\section*{Configuration-average energies and core integrals for $s$, $p$ and $d$ shells}

\subsection*{Premises}

\textbf{Student:} In an all-valence method based on the neglect of differential overlap (NDO), each valence orbital has a one-centre core integral $U$, the energy of one electron in that orbital in the field of its own atomic core. Why can't I set $U$ equal to minus the ionization energy of the orbital?

\textbf{Lecturer:} Because the departing electron also sheds its repulsion with the other valence electrons, and $U$ does not contain that repulsion. We have to calculate it and then solve for $U$. I need four premises.

First, we treat one atom or ion with $N$ valence electrons outside a fixed core. In atomic units (lengths in Bohr radii, energies in hartrees), with the bare core as the zero of energy, the Hamiltonian is
\begin{equation}
H=\sum_{t=1}^{N}h(t)+\sum_{t<t'}\frac{1}{r_{tt'}} .
\end{equation}
The operator $h$ contains the kinetic energy and the action of the core. It does not act on spin and it commutes with rotations; its radial potential may differ from one angular momentum to another.

Second, the valence space consists of one $s$, one $p$ and one $d$ shell, labelled $a$ or $b$, with $l_a=0,1,2$. Shell $a$ has $w_a=2(2l_a+1)$ spin orbitals
\begin{equation}
\phi_{a\mu\sigma}=\frac{u_a(r)}{r}\,Y_{l_a\mu}(\theta,\varphi)\,\chi_\sigma ,
\qquad \int_0^\infty u_a^2\,dr=1 ,
\end{equation}
which share one real radial function $u_a$. They are orthonormal because the spherical harmonics and the spin functions are. The core integral is
\begin{equation}
U_a=\langle\phi_{a\mu\sigma}|h|\phi_{a\mu\sigma}\rangle ,
\end{equation}
and the symmetry of $h$ makes it independent of $\mu$ and $\sigma$.

Third, the radial functions are frozen: they are the same in all the configurations we compare, neutral or ionized.

Fourth, a configuration is a set of occupation numbers $N_a$, and its energy $E$ is the mean of $\langle\Phi|H|\Phi\rangle$ over all Slater determinants $\Phi$ with those occupations, each with equal weight. An ionization energy is a difference of two such means.

\textbf{Student:} The fourth premise looks arbitrary. A determinant need not be an eigenstate, and if I used real orbitals in place of your complex ones I would have different determinants. Why should our means agree?

\textbf{Lecturer:} Because the mean is a trace. The configuration has
\begin{equation}
D=\prod_a\binom{w_a}{N_a}
\end{equation}
orthonormal determinants, and $E$ is the trace of the matrix of $H$ in the space they span, divided by $D$. A unitary change of orbitals within each shell is a unitary change of basis in that space, so it leaves the trace alone. We may also use the basis that diagonalizes the matrix. Since $H$ commutes with the total orbital angular momentum and the total spin, the eigenvalues group into terms with quantum numbers $L$ and $S$, each with $(2L+1)(2S+1)$ states. Hence
\begin{equation}
E=\frac{1}{D}\sum_{\text{terms}}(2L+1)(2S+1)\,E_{\text{term}} .
\label{eq:terms}
\end{equation}
The configuration average is the degeneracy-weighted mean of the term energies.

\subsection*{From determinants to pairs}

\textbf{Student:} Then I still have to list all the determinants, or find all the terms.

\textbf{Lecturer:} Counting will replace the list. For a determinant of orthonormal spin orbitals, the Slater--Condon rule gives
\begin{equation}
\langle\Phi|H|\Phi\rangle=\sum_{i}U_i+\sum_{i<j}\,(J_{ij}-K_{ij}),
\label{eq:det}
\end{equation}
where $i$ and $j$ run over the occupied spin orbitals and
\begin{align}
J_{ij}&=\iint\frac{|\phi_i(1)|^2\,|\phi_j(2)|^2}{r_{12}}\,d1\,d2 ,\\
K_{ij}&=\iint\frac{\phi_i^*(1)\phi_j(1)\,\phi_j^*(2)\phi_i(2)}{r_{12}}\,d1\,d2 .
\end{align}
The integrations include the spin sums, so the exchange integral $K_{ij}$ vanishes for opposite spins.

Now ask how often each integral occurs. If one spin orbital of shell $a$ is required to be occupied, the other $N_a-1$ electrons are distributed over $w_a-1$ places. If two are required, $N_a-2$ electrons are distributed over $w_a-2$ places. The corresponding fractions of all determinants are
\begin{equation}
\frac{\binom{w_a-1}{N_a-1}}{\binom{w_a}{N_a}}=\frac{N_a}{w_a},
\qquad
\frac{\binom{w_a-2}{N_a-2}}{\binom{w_a}{N_a}}=\frac{N_a(N_a-1)}{w_a(w_a-1)} .
\end{equation}
Different shells are filled independently, so a given pair with one member in $a$ and one in $b\neq a$ occurs in the fraction $N_aN_b/(w_aw_b)$. None of these fractions depends on which spin orbitals were chosen. We therefore need the sums over complete shells,
\begin{equation}
T_{ab}=\sum_{i\in a}\sum_{j\in b}\,(J_{ij}-K_{ij}),
\end{equation}
and we define the average pair energies by
\begin{equation}
\varepsilon_{ab}=\frac{T_{ab}}{w_aw_b}\quad(a\neq b),
\qquad
\varepsilon_{aa}=\frac{T_{aa}}{w_a(w_a-1)} .
\label{eq:pairdef}
\end{equation}

\textbf{Student:} Wait. Your $T_{aa}$ includes $i=j$. You are letting an electron repel itself.

\textbf{Lecturer:} Put $i=j$ in the two definitions: $J_{ii}=K_{ii}$, so those terms add zero. What remains counts each pair of distinct spin orbitals twice, and the sum over unordered pairs is $T_{aa}/2$. Multiply each sum in \eqref{eq:det} by its fraction and use \eqref{eq:pairdef}:
\begin{equation}
E=\sum_aN_aU_a+\sum_a\frac{N_a(N_a-1)}{2}\,\varepsilon_{aa}
+\sum_{a<b}N_aN_b\,\varepsilon_{ab} .
\label{eq:E}
\end{equation}
Each pair of electrons contributes one average pair energy, and by the third premise these energies do not depend on the occupations.

\subsection*{The angular integrals}

\textbf{Student:} The difficulty has just moved into $T_{ab}$. For the $d$ shell that is a hundred pairs of six-dimensional integrals.

\textbf{Lecturer:} Sum first and integrate afterwards. Let $\xi$ be the cosine of the angle between the two position vectors, and let $r_<$ and $r_>$ be the smaller and the larger radius. The expansion in Legendre polynomials $P_k$ is
\begin{equation}
\frac{1}{r_{12}}=\sum_{k=0}^{\infty}\frac{r_<^k}{r_>^{k+1}}\,P_k(\xi).
\end{equation}
The radial integrations then produce the Slater integrals
\begin{align}
F^k(ab)&=\int_0^\infty\!\!\int_0^\infty u_a^2(r_1)\,u_b^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2 ,
\label{eq:F}\\
G^k(ab)&=\int_0^\infty\!\!\int_0^\infty u_a(r_1)u_b(r_1)\,u_a(r_2)u_b(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2 .
\label{eq:G}
\end{align}
The superscript $k$ is an index, and in our convention no numerical denominator is absorbed into $F^k$ or $G^k$. Within one shell the two definitions coincide: $G^k(aa)=F^k(aa)$.

For the angles, use the addition theorem of spherical harmonics,
\begin{equation}
\sum_{\mu=-l}^{l}Y_{l\mu}^*(\Omega_1)\,Y_{l\mu}(\Omega_2)=\frac{2l+1}{4\pi}\,P_l(\xi),
\label{eq:add}
\end{equation}
together with
\begin{equation}
\iint f(\xi)\,\frac{d\Omega_1}{4\pi}\,\frac{d\Omega_2}{4\pi}=\frac12\int_{-1}^{1}f(\xi)\,d\xi ,
\label{eq:ang}
\end{equation}
which follows by taking the first direction as the polar axis for the second.

In the Coulomb integral $J$, both harmonics of an orbital have the same argument. Since $P_l(1)=1$, the sum over $\mu$ gives the constant $(2l+1)/4\pi$. By \eqref{eq:ang} we are left with $\frac12\int_{-1}^1P_k\,d\xi$, which is $1$ for $k=0$ and $0$ otherwise. For each choice of the two spins, therefore,
\begin{equation}
\sum_{\mu,\mu'}J_{a\mu,b\mu'}=(2l_a+1)(2l_b+1)\,F^0(ab).
\label{eq:sumJ}
\end{equation}
In the exchange integral, each orbital appears once at $\Omega_1$ and once at $\Omega_2$. The sums over $\mu$ and $\mu'$ give $P_{l_a}(\xi)$ and $P_{l_b}(\xi)$ with the same prefactors as before. For parallel spins,
\begin{equation}
\sum_{\mu,\mu'}K_{a\mu,b\mu'}=(2l_a+1)(2l_b+1)\sum_kA_k(ab)\,G^k(ab),
\label{eq:sumK}
\end{equation}
where
\begin{equation}
A_k(ab)=\frac12\int_{-1}^{1}P_{l_a}(\xi)\,P_{l_b}(\xi)\,P_k(\xi)\,d\xi .
\end{equation}
All four spin choices contribute to the Coulomb sum, and the two parallel ones contribute to the exchange sum. With $w_aw_b=4(2l_a+1)(2l_b+1)$ this gives
\begin{equation}
T_{ab}=w_aw_b\Big[F^0(ab)-\frac12\sum_kA_k(ab)\,G^k(ab)\Big],
\label{eq:T}
\end{equation}
whether or not $a=b$. For different shells, division by $w_aw_b$ yields
\begin{equation}
\varepsilon_{ab}=F^0(ab)-\frac12\sum_kA_k(ab)\,G^k(ab).
\label{eq:eab}
\end{equation}

\textbf{Student:} For one shell you divide $w_a^2F^0$ by $w_a(w_a-1)$. Won't the coefficient of $F^0$ come out larger than one?

\textbf{Lecturer:} The exchange sum now has a term with $k=0$, and it removes the excess. The normalization of the Legendre polynomials gives $A_0(aa)=1/(2l_a+1)=2/w_a$. Separate that term in \eqref{eq:T} and use $G^k(aa)=F^k(aa)$:
\begin{equation}
T_{aa}=(w_a^2-w_a)\,F^0(aa)-\frac{w_a^2}{2}\sum_{k>0}A_k(aa)\,F^k(aa).
\end{equation}
Divide by $w_a(w_a-1)$. Since $w_a/[2(w_a-1)]=(2l_a+1)/(4l_a+1)$,
\begin{equation}
\varepsilon_{aa}=F^0(aa)-\frac{2l_a+1}{4l_a+1}\sum_{k>0}A_k(aa)\,F^k(aa).
\label{eq:eaa}
\end{equation}
The factor $1/2$ of \eqref{eq:eab} has become $3/5$ for the $p$ shell and $5/9$ for the $d$ shell.

\subsection*{The six pair energies}

\textbf{Student:} The sums over $k$ are still infinite. Where do you cut them off?

\textbf{Lecturer:} They end by themselves. The product $P_{l_a}P_{l_b}$ is a polynomial of degree $l_a+l_b$, so it is a finite sum $\sum_kc_kP_k$. Orthogonality, $\frac12\int_{-1}^1P_kP_{k'}\,d\xi=\delta_{kk'}/(2k+1)$, then gives $A_k=c_k/(2k+1)$. The polynomials we need are $P_0=1$, $P_1=\xi$ and
\begin{equation}
P_2=\frac{3\xi^2-1}{2},\quad
P_3=\frac{5\xi^3-3\xi}{2},\quad
P_4=\frac{35\xi^4-30\xi^2+3}{8}.
\end{equation}
A product with $P_0$ is already expanded. For the others, match the powers of $\xi$ from the highest downwards:
\begin{align}
P_1^2&=\xi^2=\tfrac13P_0+\tfrac23P_2 ,\\
P_1P_2&=\tfrac12(3\xi^3-\xi)=\tfrac25P_1+\tfrac35P_3 ,\\
P_2^2&=\tfrac14(9\xi^4-6\xi^2+1)=\tfrac15P_0+\tfrac27P_2+\tfrac{18}{35}P_4 .
\end{align}
Dividing each coefficient by $2k+1$, we find the nonzero $A_k$ with $k>0$:
\begin{align}
A_1(sp)&=\tfrac13, & A_2(sd)&=\tfrac15, & A_2(pp)&=\tfrac{2}{15},\notag\\
A_1(pd)&=\tfrac{2}{15}, & A_3(pd)&=\tfrac{3}{35}, & A_2(dd)&=A_4(dd)=\tfrac{2}{35}.
\end{align}
For different shells $A_0$ vanishes by orthogonality. Insert these values in \eqref{eq:eab} and \eqref{eq:eaa}:
\begin{equation}
\begin{aligned}
\varepsilon_{ss}&=F^0(ss),\\
\varepsilon_{sp}&=F^0(sp)-\tfrac16G^1(sp),\\
\varepsilon_{pp}&=F^0(pp)-\tfrac{2}{25}F^2(pp),\\
\varepsilon_{sd}&=F^0(sd)-\tfrac1{10}G^2(sd),\\
\varepsilon_{pd}&=F^0(pd)-\tfrac1{15}G^1(pd)-\tfrac{3}{70}G^3(pd),\\
\varepsilon_{dd}&=F^0(dd)-\tfrac{2}{63}\big[F^2(dd)+F^4(dd)\big].
\end{aligned}
\label{eq:six}
\end{equation}

\textbf{Student:} You claimed that real orbitals give the same average. Can you recover the $2/25$ from them, pair by pair?

\textbf{Lecturer:} Take $p^2$. The angular density of $p_z$ is $(3/4\pi)\cos^2\theta$, which contains the multipoles $k=0$ and $k=2$, and the mean of $P_2(\cos\theta)$ over it is $2/5$. The three $p$ densities add up to a spherical one, so their means add up to zero, and $p_x$ and $p_y$ have $-1/5$ each. When one of the two densities is symmetric about the $z$ axis, the azimuthal integration selects $\mu=0$ in \eqref{eq:add}, and $P_k(\xi)$ may be replaced by $P_k(\cos\theta_1)P_k(\cos\theta_2)$. Thus
\begin{equation}
J_{zz}=F^0+\tfrac{4}{25}F^2,\qquad J_{xz}=F^0-\tfrac{2}{25}F^2 .
\end{equation}
The orbital $(p_x+p_z)/\sqrt2$ is a rotated $p_z$, so its Coulomb integral with itself is $J_{zz}$. Expand its density $\frac12(p_x^2+p_z^2)+p_xp_z$ in that integral. The terms odd in $x$ integrate to zero, leaving $J_{zz}=\frac12(J_{zz}+J_{xz})+K_{xz}$, so that $K_{xz}=\frac{3}{25}F^2$ for parallel spins.

Of the fifteen determinants, three have a doubly occupied orbital and repulsion $J_{zz}$. Six have different orbitals with opposite spins and repulsion $J_{xz}$. Six have parallel spins and repulsion $J_{xz}-K_{xz}$. The mean is
\begin{equation}
F^0+\frac{3\cdot4-6\cdot2-6\cdot5}{15\cdot25}\,F^2=F^0-\frac{2}{25}F^2 ,
\end{equation}
in agreement with \eqref{eq:six}.

\subsection*{The core integrals}

\textbf{Student:} So far $U_a$ is an unknown in the energy. How do you isolate it?

\textbf{Lecturer:} Remove one electron from an occupied shell $a$ and keep the other occupations fixed. The ionization energy is
\begin{equation}
I_a=E(N_a-1)-E(N_a),
\end{equation}
positive for a bound electron. In \eqref{eq:E}, the coefficient of $U_a$ falls by one, the number of pairs within the shell falls by $N_a-1$, and the number of pairs with another shell $b$ falls by $N_b$. The frozen radial functions make every other contribution cancel. Solving for the core integral gives
\begin{equation}
U_a=-I_a-(N_a-1)\,\varepsilon_{aa}-\sum_{b\neq a}N_b\,\varepsilon_{ab},
\qquad N_a\geq1 .
\label{eq:U}
\end{equation}
Your proposal $U_a=-I_a$ is the case of a single valence electron. For a configuration $s^mp^nd^q$, insert \eqref{eq:six}:
\begin{align}
U_s={}&-I_s-(m-1)F^0(ss)-n\big[F^0(sp)-\tfrac16G^1(sp)\big]\notag\\
&-q\big[F^0(sd)-\tfrac1{10}G^2(sd)\big],
\label{eq:Us}\\
U_p={}&-I_p-(n-1)\big[F^0(pp)-\tfrac2{25}F^2(pp)\big]-m\big[F^0(sp)-\tfrac16G^1(sp)\big]\notag\\
&-q\big[F^0(pd)-\tfrac1{15}G^1(pd)-\tfrac3{70}G^3(pd)\big],
\label{eq:Up}\\
U_d={}&-I_d-(q-1)\big[F^0(dd)-\tfrac2{63}\big(F^2(dd)+F^4(dd)\big)\big]\notag\\
&-m\big[F^0(sd)-\tfrac1{10}G^2(sd)\big]\notag\\
&-n\big[F^0(pd)-\tfrac1{15}G^1(pd)-\tfrac3{70}G^3(pd)\big].
\label{eq:Ud}
\end{align}
Each line requires its own shell to be occupied, and its ionization energy refers to the configuration whose occupations appear in that line.

\textbf{Student:} Even without $d$ electrons I count three different integrals $F^0$. What would entitle me to merge them into one?

\textbf{Lecturer:} A fifth premise: the $s$ and $p$ shells share their radial function, $u_s=u_p$. Then \eqref{eq:F} gives $F^0(ss)=F^0(sp)=F^0(pp)\equiv F^0$. Set $q=0$ and write $G^1=G^1(sp)$ and $F^2=F^2(pp)$. In both \eqref{eq:Us} and \eqref{eq:Up} the coefficients of $F^0$ add up to $-(m+n-1)$, so for $s^mp^n$
\begin{equation}
\begin{aligned}
U_s&=-I_s-(m+n-1)F^0+\frac{n}{6}\,G^1 && (m\geq1),\\
U_p&=-I_p-(m+n-1)F^0+\frac{m}{6}\,G^1+\frac{2(n-1)}{25}\,F^2 && (n\geq1).
\end{aligned}
\label{eq:Usp}
\end{equation}
Equations \eqref{eq:six} to \eqref{eq:Ud} hold under the first four premises, and \eqref{eq:Usp} needs the fifth as well. If you define a cruder model by dropping all integrals with $k>0$ and giving every $F^0$ one value $\gamma$, you have the one-centre part of the complete neglect of differential overlap. Equation \eqref{eq:U} then reduces to $U_a=-I_a-(N-1)\gamma$.

\textbf{Student:} I distrust the signs. Exchange enters the pair energies with a minus sign, yet it enters \eqref{eq:Usp} with a plus sign.

\textbf{Lecturer:} We are holding $I_a$ fixed. By \eqref{eq:U}, the core integral plus the repulsion felt by the departing electron equals $-I_a$. If exchange reduces that repulsion, the core integral has to rise by the same amount to keep the sum unchanged.

\subsection*{The copper configuration}

\textbf{Student:} Try copper, $3d^{10}4s^1$. The $p$ shell is empty, so \eqref{eq:Up} does not apply. And removing a $d$ electron leaves two open shells. Which level of the ion does $I_d$ mean?

\textbf{Lecturer:} For $U_p$ we use the configuration $d^{10}p^1$, which the third premise allows, since $U_p$ is the same in all configurations. For $U_s$ and $U_d$ we put $m=1$, $n=0$, $q=10$. The three equations become
\begin{equation}
\begin{aligned}
U_s&=-I_s-10F^0(sd)+G^2(sd),\\
U_p&=-I_p-10F^0(pd)+\tfrac23G^1(pd)+\tfrac37G^3(pd),\\
U_d&=-I_d-9F^0(dd)+\tfrac27\big[F^2(dd)+F^4(dd)\big]-F^0(sd)+\tfrac1{10}G^2(sd).
\end{aligned}
\label{eq:Cu}
\end{equation}
Here $I_s$ belongs to $d^{10}s^1\to d^{10}$ and $I_p$ to $d^{10}p^1\to d^{10}$. These configurations have one term each, so their averages are term energies. The energy $I_d$ belongs to $d^{10}s^1\to d^9s^1$. One $d$ hole and one $s$ electron couple to $L=2$ with $S=1$ or $S=0$, giving fifteen states of $^3D$ and five of $^1D$. By \eqref{eq:terms},
\begin{equation}
E(d^9s^1)=\tfrac34E({}^3D)+\tfrac14E({}^1D).
\label{eq:weights}
\end{equation}
So $I_d$ means this weighted mean of two levels.

\textbf{Student:} If I am given the energy of the triplet, how do I get back to the average?

\textbf{Lecturer:} Take the five determinants in which the $s$ electron and five $d$ electrons have spin up and four $d$ electrons have spin down. They span the states of $^3D$ with spin projection $1$, so their mean energy is $E({}^3D)$. Compare this mean with the configuration average, part by part.

The core integrals are the same. The repulsion among the $d$ electrons is the same, because reversing all spins shows that the mean over five spin-down holes equals the mean over all ten holes. Each Coulomb integral between $s$ and $d$ equals $F^0(sd)$, because integration over the direction of the $s$ electron selects $k=0$. That leaves the exchange between $s$ and $d$. In our five determinants the $s$ electron has five parallel partners, and \eqref{eq:sumK} gives the contribution $-5A_2(sd)G^2(sd)=-G^2(sd)$. In the configuration average the nine pairs give $-\frac9{10}G^2(sd)$. The difference fixes the triplet, and \eqref{eq:weights} then fixes the singlet:
\begin{equation}
\begin{aligned}
E({}^3D)&=E(d^9s^1)-\tfrac1{10}G^2(sd),\\
E({}^1D)&=E(d^9s^1)+\tfrac3{10}G^2(sd).
\end{aligned}
\label{eq:split}
\end{equation}
Add $G^2(sd)/10$ to the energy of ionization into the triplet and you have $I_d$.

\subsection*{Numerical illustration}

\textbf{Student:} To get numbers you still need radial functions and three ionization energies.

\textbf{Lecturer:} We assume them, so the results belong to a model atom with the configuration of copper. Take Slater-type functions
\begin{equation}
u_a=C_a\,r^{\nu_a}e^{-\zeta_ar},\qquad
C_a^2=\frac{(2\zeta_a)^{2\nu_a+1}}{(2\nu_a)!},
\end{equation}
with principal quantum numbers $\nu_s=\nu_p=4$ and $\nu_d=3$. The assumed exponents are $\zeta_s=\zeta_p=1.5$ and $\zeta_d=3.0$, in inverse Bohr radii. The assumed ionization energies are $I_s=8$~eV, $I_p=4$~eV and $I_d=11$~eV.

Apart from normalization, each integral \eqref{eq:F} or \eqref{eq:G} now couples a function $r_1^{\lambda}e^{-\alpha r_1}$ to a function $r_2^{\kappa}e^{-\beta r_2}$. In the region $r_2<r_1$, substitute $r_2=yr_1$ with $0<y<1$. The integrand becomes $y^{\kappa+k}r_1^{\lambda+\kappa}e^{-(\alpha+\beta y)r_1}$, and the integral over $r_1$ gives a factorial. The other region follows by interchanging the two functions. Their sum is
\begin{equation}
W_k(\lambda,\alpha;\kappa,\beta)=(\lambda+\kappa)!\int_0^1\left[
\frac{y^{\kappa+k}}{(\alpha+\beta y)^{\lambda+\kappa+1}}
+\frac{y^{\lambda+k}}{(\beta+\alpha y)^{\lambda+\kappa+1}}\right]dy ,
\end{equation}
and the Slater integrals, in hartrees, are
\begin{align}
F^k(ab)&=C_a^2C_b^2\,W_k(2\nu_a,2\zeta_a;\,2\nu_b,2\zeta_b),\\
G^k(ab)&=C_a^2C_b^2\,W_k(\nu_a+\nu_b,\zeta_a+\zeta_b;\,\nu_a+\nu_b,\zeta_a+\zeta_b).
\end{align}
Since $u_s=u_p$, we have $F^0(pd)=F^0(sd)$. Converted to electronvolts, the values are:
\begin{center}
\begin{tabular}{lrlr}
\hline
Integral & Value (eV) & Integral & Value (eV)\\
\hline
$F^0(ss)$ & 8.20 & $F^0(dd)$ & 21.07\\
$F^0(sd)$ & 10.09 & $F^2(dd)$ & 11.12\\
$G^2(sd)$ & 1.29 & $F^4(dd)$ & 7.25\\
$G^1(pd)$ & 1.69 & $G^3(pd)$ & 1.03\\
\hline
\end{tabular}
\end{center}
From \eqref{eq:six}, the pair energies are $\varepsilon_{ss}=8.20$~eV, $\varepsilon_{sd}=9.96$~eV, $\varepsilon_{pd}=9.93$~eV and $\varepsilon_{dd}=20.49$~eV. Equation \eqref{eq:Cu} gives
\begin{equation}
U_s=-107.6\ \text{eV},\qquad
U_p=-103.3\ \text{eV},\qquad
U_d=-205.4\ \text{eV}.
\end{equation}

\textbf{Student:} The magnitude of $U_s$ is more than ten times $I_s$. And you put three energies in to get three parameters out. Does the model tell me anything that I did not supply?

\textbf{Lecturer:} The size follows from \eqref{eq:U}: $U_s$ refers to the core stripped of all ten $d$ electrons, whose repulsion with the $s$ electron is $10\varepsilon_{sd}=99.6$~eV. As for new results, \eqref{eq:split} puts ionization into $^3D$ at 10.87~eV and into $^1D$ at 11.39~eV. Moreover, \eqref{eq:E} now fixes the averages of other configurations. To reach $d^9s^2$, first remove a $d$ electron at the cost $I_d$, then add a second $s$ electron, which brings $U_s+\varepsilon_{ss}+9\varepsilon_{sd}$. With $U_s=-I_s-10\varepsilon_{sd}$,
\begin{equation}
E(d^9s^2)-E(d^{10}s^1)=I_d-I_s+\varepsilon_{ss}-\varepsilon_{sd}=1.24\ \text{eV}.
\end{equation}
In this model $d^{10}s^1$ lies below $d^9s^2$.

\textbf{Student:} The integrals with $k>0$ change $\varepsilon_{sd}$ and $\varepsilon_{dd}$ by less than five percent. Couldn't I keep these core integrals and drop those integrals from the pair energies?

\textbf{Lecturer:} Each change is multiplied by the number of partners of the departing electron. Keep $U_s$ and $U_d$, replace each pair energy by its $F^0$, and solve \eqref{eq:U} for the ionization energies. Comparison with \eqref{eq:Cu} gives
\begin{equation}
\begin{aligned}
I_s'&=I_s-G^2(sd)=6.71\ \text{eV},\\
I_d'&=I_d-\tfrac27\big[F^2(dd)+F^4(dd)\big]-\tfrac1{10}G^2(sd)=5.62\ \text{eV}.
\end{aligned}
\end{equation}
The order is reversed: a $d$ electron would now be easier to remove than the $s$ electron. To recover the assumed 8~eV and 11~eV, use the core integrals together with the pair energies \eqref{eq:six} from which they were derived.

Compare the $s$ and $d$ ionization energies in the figure, where $U_s$, $U_d$ and the radial functions stay fixed and the pair energies keep only a fraction $\eta$ of their terms with $k>0$. From $I_s'$ and $I_d'$ at $\eta=0$ to the assumed $I_s$ and $I_d$ at $\eta=1$, the $d$ line rises by 5.38 eV and the $s$ line by only 1.29 eV. They cross at $\eta=0.27$, and below that fraction the $d$ electron is the easier one to remove.

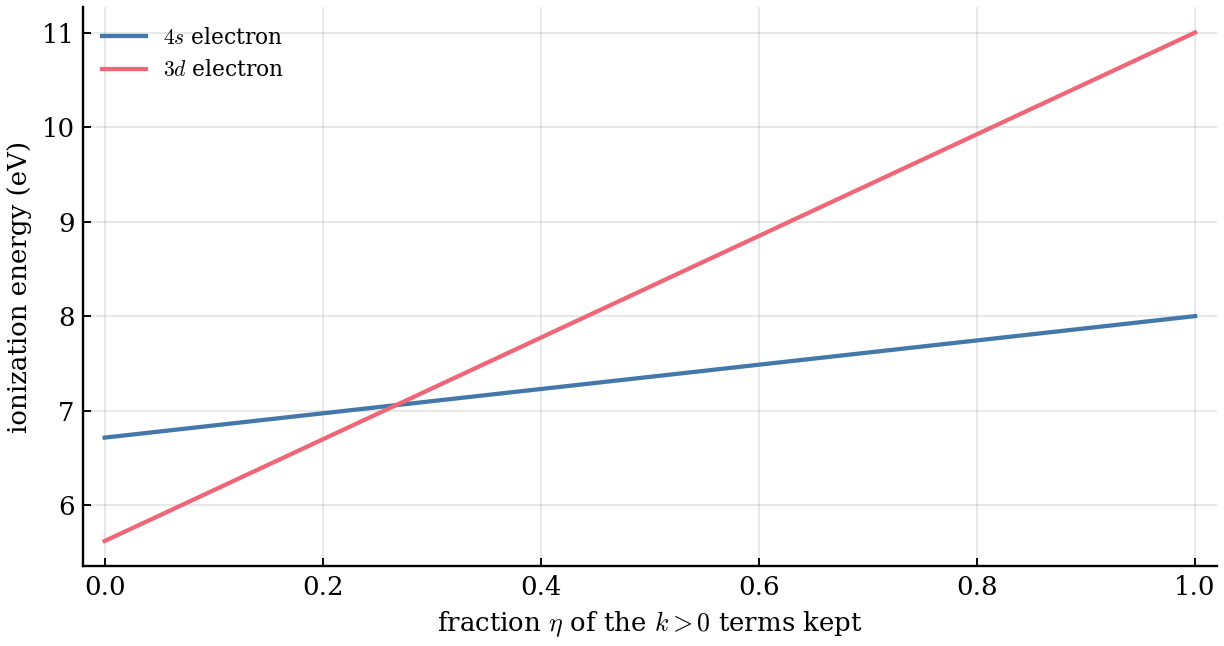

